# Minimum-move recipe update with more knobs than outputs

## Premises and notation

I have $n$ recipe knobs in a column $u$ and $m$ measured outputs in a column $y$, with $n>m$. I work from these premises.

1. The process is linear in the knobs: $y = Bu + d$, where the $m\times n$ gain matrix $B$ is known and $d$ collects the intercept and the disturbance of the run.
2. $B$ has full row rank: its $m$ rows are linearly independent.
3. Before the run I hold an estimate $\hat d$ of $d$. I call a recipe *on target* when its predicted output equals the target column $T$, that is, $Bu+\hat d = T$.
4. Moving from the reference recipe $u_0$ to $u$ costs
$$J(u) = (u-u_0)^{\mathsf T} W (u-u_0),$$
with $W$ real, symmetric and positive definite.
5. The knobs are continuous, and no limit on them is imposed.

With the move $x = u-u_0$ and the predicted shortfall
$$r = T - Bu_0 - \hat d,$$
the on-target condition $B(u_0+x)+\hat d = T$ becomes $Bx = r$. So the problem is
$$\text{minimise } x^{\mathsf T}Wx \quad\text{subject to}\quad Bx=r .$$

By the rank-nullity theorem the solutions of $Bh=0$ form a space of dimension $n-m\ge 1$. Adding any such $h$ to an on-target move leaves it on target. The cost has to pick one move out of this family.

## Step 1: the matrix I need to invert is invertible

Define $S = BW^{-1}B^{\mathsf T}$, an $m\times m$ matrix. It is symmetric because $W^{-1}$ is.

First, $W^{-1}$ is positive definite. For $w\neq 0$ put $p=W^{-1}w$, which is nonzero. Then
$$w^{\mathsf T}W^{-1}w = (Wp)^{\mathsf T}p = p^{\mathsf T}Wp > 0 .$$

Now take any $v\ne 0$ with $m$ components. The column $B^{\mathsf T}v$ is a combination of the rows of $B$ with coefficients $v$, so premise 2 gives $B^{\mathsf T}v\neq 0$. Hence
$$v^{\mathsf T}Sv = (B^{\mathsf T}v)^{\mathsf T}W^{-1}(B^{\mathsf T}v) > 0 .$$
$S$ is positive definite, and therefore $S^{-1}$ exists.

## Step 2: finding the candidate

I attach a column $\lambda$ of $m$ multipliers to the constraint, with a factor 2 for convenience:
$$L(x,\lambda) = x^{\mathsf T}Wx - 2\lambda^{\mathsf T}(Bx-r).$$
Since $W$ is symmetric, the gradient with respect to $x$ is $2Wx-2B^{\mathsf T}\lambda$. Setting it to zero gives
$$x = W^{-1}B^{\mathsf T}\lambda .$$
I insert this in $Bx=r$ and get $S\lambda=r$, so $\lambda=S^{-1}r$. The candidate move is
$$x^* = Kr,\qquad K = W^{-1}B^{\mathsf T}\left(BW^{-1}B^{\mathsf T}\right)^{-1}.$$
It is on target, because $BK = SS^{-1}=I$ and thus $Bx^*=r$.

## Step 3: the candidate is the unique minimum

A stationary point still has to be shown to be a minimum. Let $x$ be any on-target move and write $x=x^*+h$. Subtracting $Bx^*=r$ from $Bx=r$ leaves $Bh=0$. Expanding the cost,
$$x^{\mathsf T}Wx = x^{*\mathsf T}Wx^* + 2h^{\mathsf T}Wx^* + h^{\mathsf T}Wh .$$
The middle term vanishes, since $Wx^*=B^{\mathsf T}\lambda$ and
$$h^{\mathsf T}Wx^* = h^{\mathsf T}B^{\mathsf T}\lambda = (Bh)^{\mathsf T}\lambda = 0 .$$
Therefore
$$x^{\mathsf T}Wx = x^{*\mathsf T}Wx^* + h^{\mathsf T}Wh .$$
Positive definiteness makes the last term positive unless $h=0$. Every other on-target move costs more, so the minimiser is unique:

$$\boxed{\,u^* = u_0 + W^{-1}B^{\mathsf T}\left(BW^{-1}B^{\mathsf T}\right)^{-1}\left(T-Bu_0-\hat d\right)\,}$$

## Step 4: what the move costs, and what the run delivers

The minimum cost follows from the same relation $Wx^*=B^{\mathsf T}\lambda$:
$$J^* = x^{*\mathsf T}B^{\mathsf T}\lambda = (Bx^*)^{\mathsf T}\lambda = r^{\mathsf T}S^{-1}r .$$
Its gradient with respect to $r$ is $2S^{-1}r = 2\lambda$. At fixed $u_0$ and $\hat d$, a change of target changes $r$ by the same amount, so $2\lambda_i$ is the rate at which the minimum cost rises with target $i$.

For the actual output I use the true $d$ in premise 1:
$$y = Bu^*+d = T + (d-\hat d).$$
The output misses the target by the estimation error. $W$ does not appear in this error when $\hat d$ is given; it decides how the correction is shared among the knobs.

## Step 5: changing the units of the knobs

My knobs carry different units, so I check that the answer survives a change of units. Let $u=Dv$ with $D$ invertible. The gain matrix for $v$ is $B_v=BD$, and the same cost $J$ requires $W_v=D^{\mathsf T}WD$. Then
$$B_vW_v^{-1}B_v^{\mathsf T} = BD\,D^{-1}W^{-1}D^{-\mathsf T}\,D^{\mathsf T}B^{\mathsf T} = S,$$
$$K_v = W_v^{-1}B_v^{\mathsf T}S^{-1} = D^{-1}W^{-1}B^{\mathsf T}S^{-1} = D^{-1}K .$$
The physical move $DK_vr=Kr$ is unchanged, provided that $W$ is transformed along with the knobs.

A diagonal choice that does this is $W_{ii}=1/s_i^2$, where $s_i$ is a move scale in the units of knob $i$. The cost is then the dimensionless sum $\sum_i (x_i/s_i)^2$, and a move of one scale $s_i$ on one knob costs 1.

## Step 6: repeated updates and changing products

In a high-mix sequence the target and the estimate change from run to run. Suppose that $B$ and $W$ stay the same and that each run takes the previous recipe as its reference. I write $u^{(k)}$ for the recipe of run $k$, and $c_k=T_k-\hat d_k$ for the value that $Bu^{(k)}$ must take. The update is
$$u^{(k+1)} = u^{(k)} + K\left(c_{k+1}-Bu^{(k)}\right).$$
For $k\ge1$ the previous recipe was on target for its own run, so $Bu^{(k)}=c_k$ and the step is $K(c_{k+1}-c_k)$. The first step is $K(c_1-Bu^{(0)})$. Adding the steps, the intermediate $c_k$ cancel:
$$u^{(N)} = u^{(0)} + K\left(c_N-Bu^{(0)}\right).$$
This is the single minimum-move update from the starting recipe to the current requirement. For given $u^{(0)}$ and $c_N$, the recipe does not depend on the intermediate $c_k$, and a return to an earlier value of $c_k$, with $k\ge1$, restores the recipe of that run.

## Numerical illustration: polysilicon gate etch

I take a model etch with two outputs, gate linewidth and etch depth in nm, and three knobs: RF power in W, pressure in mTorr and gas flow in sccm. All columns and matrices below hold numbers in these units. The gains and move scales are assumed parameters of the model, so the resulting recipe belongs to the model.

| Knob | Reference $u_0$ | Assumed linewidth gain (nm per unit) | Assumed depth gain (nm per unit) | Assumed move scale $s_i$ |
|---|---|---|---|---|
| Power (W) | 300 | −0.05 | 0.3 | 20 |
| Pressure (mTorr) | 10 | 1.0 | −2.0 | 2 |
| Flow (sccm) | 100 | 0.1 | 0.5 | 10 |

The last run used $u_0$ and gave a linewidth of 52 nm and a depth of 145 nm. The targets are 50 nm and 150 nm.

**Estimate and shortfall.** I put the whole of the last reading into the estimate, $\hat d = y_{\text{last}}-Bu_0$. This gives 47.0 nm for linewidth and 25.0 nm for depth. The shortfall is then $r=T-y_{\text{last}}$, with components -2.0 nm and 5.0 nm.

**Matrix $S$.** With $W^{-1}=\mathrm{diag}(s_1^2,s_2^2,s_3^2)$, the entries are

- $S_{11}$ = 6.00 nm²
- $S_{12}=S_{21}$ = -9.00 nm²
- $S_{22}$ = 77.00 nm²

**Multipliers.** Solving $S\lambda=r$ gives $\lambda_1$ = −0.2861 nm⁻¹ and $\lambda_2$ = 0.03150 nm⁻¹. The signs say that a slightly larger linewidth target would lower the minimum cost, and a slightly larger depth target would raise it.

**Move.** Each component is $x_i = s_i^2(B_{1i}\lambda_1+B_{2i}\lambda_2)$. To see what the optimisation gains, I also solve $Bx=r$ with one knob held at its reference, which leaves two equations for two moves.

| On-target recipe | Power move (W) | Pressure move (mTorr) | Flow move (sccm) | Cost $J$ |
|---|---|---|---|---|
| Minimum move | 9.501 | -1.396 | -1.286 | 0.730 |
| Flow held | 5.000 | -1.750 | 0 | 0.828 |
| Power held | 0 | -2.143 | 1.429 | 1.168 |
| Pressure held | 27.273 | 0 | -6.364 | 2.264 |

All four recipes predict the same linewidth and depth, and the minimum move has the lowest cost. The excess cost of the flow-held recipe, 0.098, equals $h^{\mathsf T}Wh$ for the difference $h$ between the two moves, as Step 3 requires.

Cost $J$ is plotted here against the flow move for the whole family of on-target moves, with power and pressure adjusted to keep $Bx=r$; the shortfall is fixed at -2.0 nm in linewidth and 5.0 nm in depth, and the gains and move scales are those of the first table. The curve is a parabola with the minimum move at its lowest point. The three recipes with one knob held lie higher on the same curve, the flow-held one near the bottom and the pressure-held one far up the left branch.

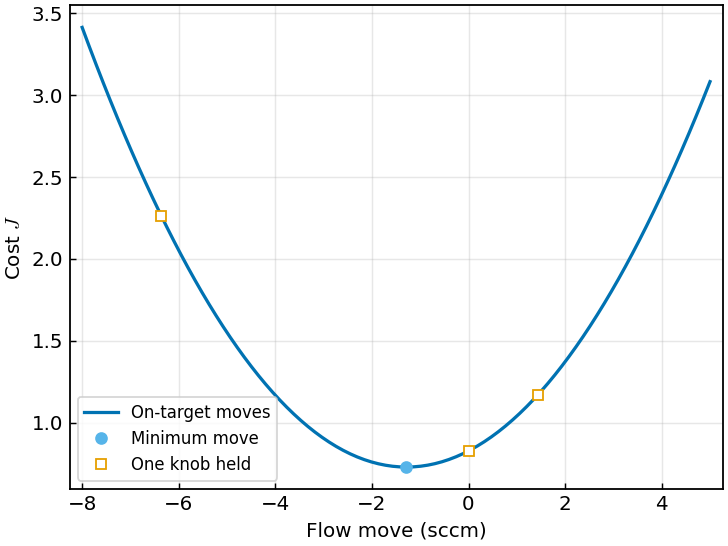

**Check of the outputs.** The gains multiplied by the minimum move change the linewidth by -2.000 nm and the depth by 5.000 nm, which is $r$.

**New recipe.** Adding the minimum move to $u_0$ sets the power to 309.50 W, the pressure to 8.60 mTorr and the flow to 98.71 sccm. The predicted linewidth is 50.00 nm and the predicted depth is 150.00 nm.